# How the LDA correlation energy of a mercury atom responds to changed conditions

**Question.** A neutral, nonrelativistic Hg atom ($Z=80$) is described by its Thomas–Fermi density, and its correlation energy is evaluated in the local density approximation (LDA). Predict the sign and size of the change in this energy, first by reasoning and then by calculation, when (1) the nuclear charge is changed at neutrality, (2) the density is squeezed, (3) the electron mass is changed, (4) screening is removed from the density, (5) all spins are aligned, and (6) the electron-gas input is altered.

## The reference atom

**Lecturer:** We use Hartree atomic units, so every energy is in hartree. The nucleus is a fixed point charge, and the reference density $n$ is spin-unpolarised. The LDA assigns to each electron the correlation energy $\varepsilon_c$ of a uniform gas at the local density:

$$E_c=\int n\,\varepsilon_c(r_s)\,d^3r,\qquad r_s=\left(\frac{3}{4\pi n}\right)^{1/3}.$$

The high-density expansion of Gell-Mann and Brueckner reads

$$\varepsilon_c=c_0\ln r_s-c_1+\eta(r_s),\qquad c_0=\frac{1-\ln2}{\pi^2}=0.03109,\tag{1}$$

with $\eta\to0$ as $r_s\to0$. For the constant we take the assumed value $c_1=0.047$, so every number that depends on it belongs to this model. We also take $\varepsilon_c$ to be continuous, and bounded at large $r_s$.

**Student:** An atom contains a whole range of densities. Which $r_s$ am I supposed to put into that logarithm?

**Lecturer:** The Thomas–Fermi density decides. With $g$ occupied spin states, $n=gk_F^3/(6\pi^2)$, and in a neutral atom the local Fermi energy $k_F^2/2$ equals the electrostatic potential, written $Z\Phi/r$. Set

$$r=bZ^{-1/3}x,\qquad b=\left(\frac{3\pi}{2^{5/2}g}\right)^{2/3},$$

so that $b=0.8853$ for $g=2$. Poisson's equation becomes $\Phi''=\Phi^{3/2}/x^{1/2}$, which contains no $Z$. Its neutral-atom solution falls from $\Phi(0)=1$ and approaches $144/x^3$ at large $x$. The density is $n=Z^2(\Phi/x)^{3/2}/(4\pi b^3)$, and therefore

$$4\pi r^2n\,dr=Z\,w\,dx,\qquad w=x^{1/2}\Phi^{3/2},$$

$$r_s=Z^{-2/3}\rho(x),\qquad \rho=3^{1/3}b\,(x/\Phi)^{1/2}.$$

Since $w=x\Phi''$, the number of electrons outside $x$ is $Z(\Phi-x\Phi')$, and $w$ integrates to one. Write $\langle\dots\rangle$ for the average with weight $w$, and define $L=\langle\ln\rho\rangle$. The first two terms of (1) then give an energy that I call $E$:

$$E=-AZ\ln Z+BZ,\qquad A=\tfrac23c_0,\qquad B=c_0L-c_1.\tag{2}$$

The radius you asked for is the geometric mean $\bar r_s=e^LZ^{-2/3}$. With $r_0=e^{c_1/c_0}$, the same result is

$$E=-c_0Z\ln\frac{r_0}{\bar r_s}.\tag{3}$$

**Student:** I object to dropping $\eta$. In the tail $r_s$ grows without bound, and $c_0\ln r_s-c_1$ turns positive beyond $r_s=r_0$. How can a high-density formula be used there?

**Lecturer:** The omitted energy is $E_c-E=Z\langle\eta(Z^{-2/3}\rho)\rangle$. At each fixed $x$ the argument tends to zero as $Z$ grows, and so does $\eta$. Our premises on $\varepsilon_c$ give $|\eta|\le C[1+\ln(1+r_s)]$ for some constant $C$, and for $Z\ge1$ this is at most $C[1+\ln(1+\rho)]$. That bound has a finite average, because $w$ falls as $x^{-4}$ while $\rho$ grows as $x^2$. By dominated convergence, $(E_c-E)/Z\to0$. Equation (2) is thus the large-$Z$ form of the LDA energy on this density. We use it for the first five changes and restore an $\eta$ in the sixth.

**Student:** You still owe me a value for $L$.

**Lecturer:** Majorana's variables $t=(x^3\Phi/144)^{1/6}$ and $u=-x\Phi'/(3t^2\Phi)$ reduce the equation for $\Phi$ to first order. As $x$ runs from zero to infinity, $t$ rises from 0 to 1, with $d\ln t/d\ln x=(1-t^2u)/2$, and

$$(1-t^2u)\frac{du}{dt}=8(tu^2-1),\qquad u(1)=1.$$

Insert $u=1+\sum_{m\ge1}a_m(1-t)^m$. The first order gives $a_1^2-18a_1+8=0$. A rising $t$ requires $a_1<2$, which selects $a_1=9-\sqrt{73}$, and each higher order is linear in the next coefficient. We compute ten coefficients and continue the series geometrically with the ratio $a_{10}/a_9$. The definitions of $t$ and $u$ then give

$$W(t)=\int_0^t\frac{s\,u(s)\,ds}{1-s^2u(s)},\qquad \Phi=e^{-6W},\qquad x=144^{1/3}t^2e^{2W},$$

$$w\,dx=\frac{24t^2e^{-6W}}{1-t^2u}\,dt.$$

Quadrature returns 1.000 for the integral of $w$, as a check, and $L=1.356$. Hence $A=0.02073$ and $B=-0.0048$. For Hg, $\bar r_s=0.209$ against $r_0=4.53$, the region $r_s>r_0$ holds 1.3 electrons, and

$$E=-7.65.$$

Because $E$ is negative, a positive change $\Delta E$ means weaker correlation. For each prediction, ask which factor of (3) moves: the electron number, the mean radius $\bar r_s$, or the gas constants $c_0$ and $r_0$.

## 1. Change the nuclear charge

**Student:** Take zirconium, $Z'=40$, with half as many electrons. Why should I get anything other than half the energy?

**Lecturer:** Because $\bar r_s\propto Z^{-2/3}$. The lighter atom has fewer electrons and also a more dilute gas, and both reduce the magnitude. I predict $\Delta E>0$, with less than half the energy left. In the energy per electron $B$ cancels:

$$\frac{E(Z')}{Z'}-\frac{E(Z)}{Z}=A\ln\frac{Z}{Z'}=0.0144.$$

The total becomes -3.25, a fraction 0.425 of the Hg value.

**Student:** I distrust your exponent near the nucleus. At $r=1/Z$ we have $x\propto Z^{-2/3}$ and $\Phi\to1$, so there $r_s\propto1/Z$. Should that not push $A$ towards $c_0$?

**Lecturer:** Count the electrons involved. Since $\Phi\le1$, the number inside $x$ is at most $\tfrac23Zx^{3/2}$. At $r=1/Z$ this bound is $2/(3b^{3/2})=0.80$, whatever the value of $Z$. The average weights all $Z$ electrons equally, so the share of that region vanishes as $Z$ grows.

**Student:** Then for the short step to bismuth, $Z'=83$, may I add three electrons at the mean energy $E/Z$? That would give -0.287.

**Lecturer:** That has the right sign but too small a magnitude, because it leaves out the fall of $\bar r_s$ for the electrons already present. Differentiating (2) includes it:

$$\frac{dE}{dZ}=\frac{E}{Z}-A=-0.1164.$$

Three units of charge at this slope give -0.349, and the full difference from (2) is $\Delta E=-0.350$.

## 2. Squeeze the density

**Student:** Keep the Hg nucleus and replace $n(\mathbf r)$ by $\lambda^3n(\lambda\mathbf r)$, with $\lambda=2$. All distances are halved, so a Coulomb energy of the density doubles. Does the correlation energy double too?

**Lecturer:** The electron number and the gas constants are fixed, and $\bar r_s$ is divided by $\lambda$. The energy becomes more negative, but $\bar r_s$ sits inside a logarithm. Doubling $E$ would require $\lambda=r_0/\bar r_s=21.7$, so I predict a smaller effect. From (3),

$$\Delta E=-c_0Z\ln\lambda=-1.72,\tag{4}$$

an increase in magnitude of 22.5 percent. Neither $c_1$ nor the profile $\Phi$ appears in (4).

**Student:** Then each further halving adds the same amount, and the energy falls without limit. Will $\eta$ not stop that?

**Lecturer:** Squeezing sends $r_s$ to zero at every $x$, so $\langle\eta\rangle$ vanishes by the same dominated-convergence argument. The LDA correlation energy does diverge as $-c_0Z\ln\lambda$.

Equation (4) also accounts for the value of $A$. The length scale of the neutral atom shrinks as $Z^{-1/3}$, which contributes $-\tfrac13c_0\ln Z$ per electron. Putting $Z$ electrons into a given volume reduces $r_s$ by another factor $Z^{-1/3}$ and contributes the same again. The two together make $A=\tfrac23c_0$.

## 3. Change the electron mass

**Student:** Multiply the electron mass by $\mu=2$. The Bohr radius is halved, and I get the very density we have just used. Same density, same answer?

**Lecturer:** The functional changes too, because the reference gas is made of the heavier electrons. Substitute $\mathbf r=\mathbf r'/\mu$ in the Hamiltonian. The kinetic term $-\nabla^2/(2\mu)$ becomes $-\mu\nabla'^2/2$, and each Coulomb term also acquires a factor $\mu$. All lengths are therefore divided by $\mu$ and all energies multiplied by $\mu$, in the atom and in the gas alike. I predict that this time the energy does double.

Keeping the original units, the correlation energy per electron of the heavy gas is $\mu\,\varepsilon_c(\mu r_s)$. In (3) this replaces $c_0$ by $\mu c_0$ and $r_0$ by $r_0/\mu$. The atom's $\bar r_s$ becomes $\bar r_s/\mu$, so the ratio inside the logarithm is unchanged:

$$\Delta E=(\mu-1)E=-7.65.$$

**Student:** So the logarithm responds to the density measured against the Bohr radius of the particles themselves.

**Lecturer:** Yes. The squeeze changed that ratio and left the energy unit alone, whereas the mass changes the unit and leaves the ratio alone.

## 4. Remove the screening

**Student:** Every change so far has preserved the shape of the density. Suppose I fill the bare potential $Z/r$ with $Z$ electrons, in the Thomas–Fermi manner, and put that density into the original functional. With such a different profile, can $A$ survive?

**Lecturer:** Check whether the scaling survives. The local Fermi energy is now $Z/r-Z/r_c$, vanishing at an edge $r_c$. This has the form $Z\Phi_0/r$, with $\Phi_0=1-x/x_c$ inside the edge and no density outside. Normalisation requires

$$\int_0^{x_c}x^{1/2}\Phi_0^{3/2}\,dx=\frac{\pi}{16}x_c^{3/2}=1,\qquad x_c=\left(\frac{16}{\pi}\right)^{2/3}=2.96.$$

No $Z$ appears in $x_c$. Hence $r_s$ still scales as $Z^{-2/3}$, $A$ is unchanged, and the whole effect lies in $L$.

For the sign, compare the sizes. The unscreened density has mean $x$ equal to $3x_c/8=1.11$, whereas quadrature for the screened atom gives 3.60. The electrons have moved inward, so I predict $\Delta E<0$. Treating the change as a squeeze by the ratio of these means, 3.24, equation (4) estimates $\Delta E\approx-2.93$.

**Student:** But a density with an edge is no squeezed copy of one with a tail. I want the logarithm averaged properly.

**Lecturer:** The variable $y=x/x_c$ follows a beta distribution with weight proportional to $y^{1/2}(1-y)^{3/2}$. In terms of the digamma function $\psi$, the mean of $\ln[y/(1-y)]$ is $\psi(3/2)-\psi(5/2)=-2/3$. Since $x/\Phi_0=x_c\,y/(1-y)$,

$$L_0=\ln(3^{1/3}b)+\tfrac12\ln x_c-\tfrac13=0.454.$$

The coefficient $B$ moves from -0.0048 to -0.0329, and

$$\Delta E=c_0Z(L_0-L)=-2.24.$$

The predicted sign holds, and the estimate was too large in magnitude. The squeeze that reproduces the energy is $e^{L-L_0}=2.47$, the ratio of the two geometric means of $r_s$.

## 5. Align all spins

**Student:** Now constrain every electron of Hg to have the same spin. Exchange already keeps parallel spins apart. Is there any correlation left?

**Lecturer:** We need the local spin density approximation, which here means using the fully polarised gas, $g=1$. The logarithm and the constant in (1) come from two contributions, the ring sum and the second-order exchange term. The latter couples equal spins and is independent of $k_F$, so per electron it is the same for both values of $g$. Its value, due to Onsager, Mittag and Stephen, is

$$e_2=\frac{\ln2}{6}-\frac{3\zeta(3)}{4\pi^2}=0.02418,$$

where $\zeta$ is the Riemann zeta function. The ring energy per volume is

$$\int\frac{d^3q}{(2\pi)^3}\int_0^\infty\frac{d\omega}{2\pi}\,\big[\ln(1+Q)-Q\big],\qquad Q=-\frac{4\pi}{q^2}\chi_0(q,i\omega),$$

with $\chi_0$ the density response function of the free gas. Measure $q$ in units of $k_F$ and $\omega$ in units of $k_F^2$. Then $Q$ is $g/k_F$ times a fixed function, and the integral is $k_F^5$ times a function of $g/k_F$. Dividing by $n\propto gk_F^3$ leaves an energy per electron of the form $g\,f(g/k_F)$, with the same $f$ for both gases. Because $g/k_F\propto g^{4/3}r_s$,

$$\varepsilon_{\rm ring}^{g=1}(r_s)=\tfrac12\,\varepsilon_{\rm ring}^{g=2}(2^{-4/3}r_s).$$

The coefficient of the logarithm is halved. I predict $\Delta E>0$, with about half the energy remaining.

**Student:** You have halved the ring part but not $e_2$, and you have shifted the argument. Do those not spoil the estimate?

**Lecturer:** They act in opposite directions. The unpolarised ring part at high density is $c_0\ln r_s-c_1-e_2$, so the polarised gas has

$$\varepsilon_c^{g=1}\to\tfrac12(c_0\ln r_s-c_1)-\tfrac23c_0\ln2+\tfrac12e_2.$$

On the unchanged Hg density this gives -4.01, a fraction 0.524 of the reference energy.

**Student:** But the density cannot stay unchanged. With one spin state, the same density costs more kinetic energy.

**Lecturer:** The relaxation is contained in $b\propto g^{-2/3}$. The profile $\Phi$ is the same, and the atom expands by $2^{2/3}$. Equation (4), with $c_0/2$ in place of $c_0$ and $\lambda=2^{-2/3}$, adds $\tfrac13c_0Z\ln2=0.57$. Altogether,

$$E^{g=1}=\tfrac12E+Z\left(\tfrac12e_2-\tfrac13c_0\ln2\right)=-3.43.$$

The remaining fraction is 0.449, so the expansion takes it from above one half to below. The change is $\Delta E=4.22$, and the coefficient of $-Z\ln Z$ is now $A/2$.

## 6. Alter the electron-gas input

**Student:** The term $BZ$ is 5.1 percent of the Hg energy. If another functional has the same $A$, does it not have to give nearly the same energy?

**Lecturer:** That share is small because $c_0L=0.0422$ nearly cancels $c_1$. A change of the constant need not respect this cancellation. Add an assumed $\delta=0.04$ to $\varepsilon_c$ at every density, so that $B$ becomes $B+\delta$. It competes with $A\ln Z=0.0908$, so I predict a loss of somewhat less than half the magnitude. The calculation gives

$$\Delta E=Z\delta=3.20,\qquad \frac{E}{E+\Delta E}=\frac{A\ln Z-B}{A\ln Z-B-\delta}=1.72.$$

Two functionals with the same leading term differ by this factor for Hg. Their ratio does tend to one, but the relative change $\delta/(A\ln Z-B)$ falls as an inverse logarithm. To bring it down to a tenth requires $\ln Z=(10\delta+B)/A=19.1$, whereas Hg has $\ln Z=4.38$.

**Student:** Then I return to $\eta$. Your proof covered the limit, and Hg has a finite $Z$. What happens if I repair the positive tail?

**Lecturer:** Take the assumed model gas

$$\varepsilon_c=-c_0\ln\left(1+\frac{r_0}{r_s}\right).$$

It is negative at every density, vanishes at large $r_s$, and has the same $c_0$ and $c_1$ as (1). Its remainder is $\eta=-c_0\ln(1+r_s/r_0)$, which is negative everywhere, so the energy must fall. Moreover, $\ln(1+r_s/r_0)$ is a convex function of $\ln r_s$. Jensen's inequality then predicts a magnitude of at least $c_0Z\ln(1+\bar r_s/r_0)=0.112$. Quadrature over the Thomas–Fermi profile gives

$$\Delta E=-c_0Z\left\langle\ln\left(1+\frac{r_s}{r_0}\right)\right\rangle=-0.232.$$

For this model gas, the full LDA energy of Hg exceeds the two-term form in magnitude by 3.0 percent.

## Which changes reach the leading term

**Student:** So a large effect at Hg does not tell me that the leading coefficient has changed?

**Lecturer:** It does not. The shift $\delta$ and the removal of screening both leave $A$ as it was:

| Change from the reference Hg atom | Coefficient of $-Z\ln Z$ | $\Delta E$ (hartree) | New energy over reference energy |
|---|---|---|---|
| Zr in place of Hg | $A$ | 4.40 | 0.425 |
| Bi in place of Hg | $A$ | −0.350 | 1.05 |
| Squeeze by $\lambda=2$ | $A$ | −1.72 | 1.23 |
| Mass multiplied by $\mu=2$ | $\mu A$ | −7.65 | 2 |
| Unscreened density | $A$ | −2.24 | 1.29 |
| Spins aligned, density relaxed | $A/2$ | 4.22 | 0.449 |
| Constant shifted by $\delta=0.04$ | $A$ | 3.20 | 0.582 |
| Model remainder $\eta$ restored | $A$ | −0.232 | 1.03 |

These results hold for a local functional evaluated on nonrelativistic densities of Thomas–Fermi form, with the assumed $c_1$. The leading coefficient is the product of the gas coefficient of $\ln r_s$ and the exponent $2/3$ in $r_s\propto Z^{-2/3}$. All the changes preserve that exponent, so the two that alter the leading term are those that alter the gas coefficient: the electron mass and the spin polarisation.

The plot below shows the two-term energy per electron, $E/Z$, against $Z$ on a logarithmic axis, for the reference atom and five of the changes, with $\lambda=2$, $\mu=2$, $\delta=0.04$ and the assumed $c_1=0.047$. Squeezing, removing the screening and shifting the constant displace the reference line but keep its slope $-A$ with respect to $\ln Z$. The heavier mass steepens the slope to $-\mu A$, and aligning the spins flattens it to $-A/2$.

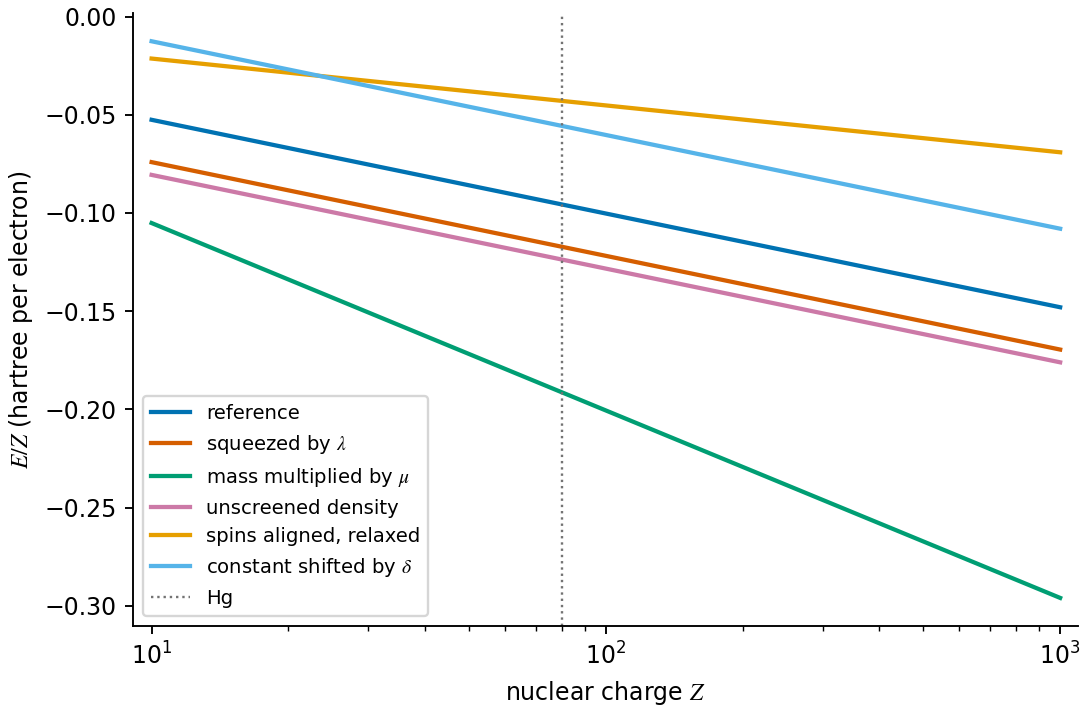

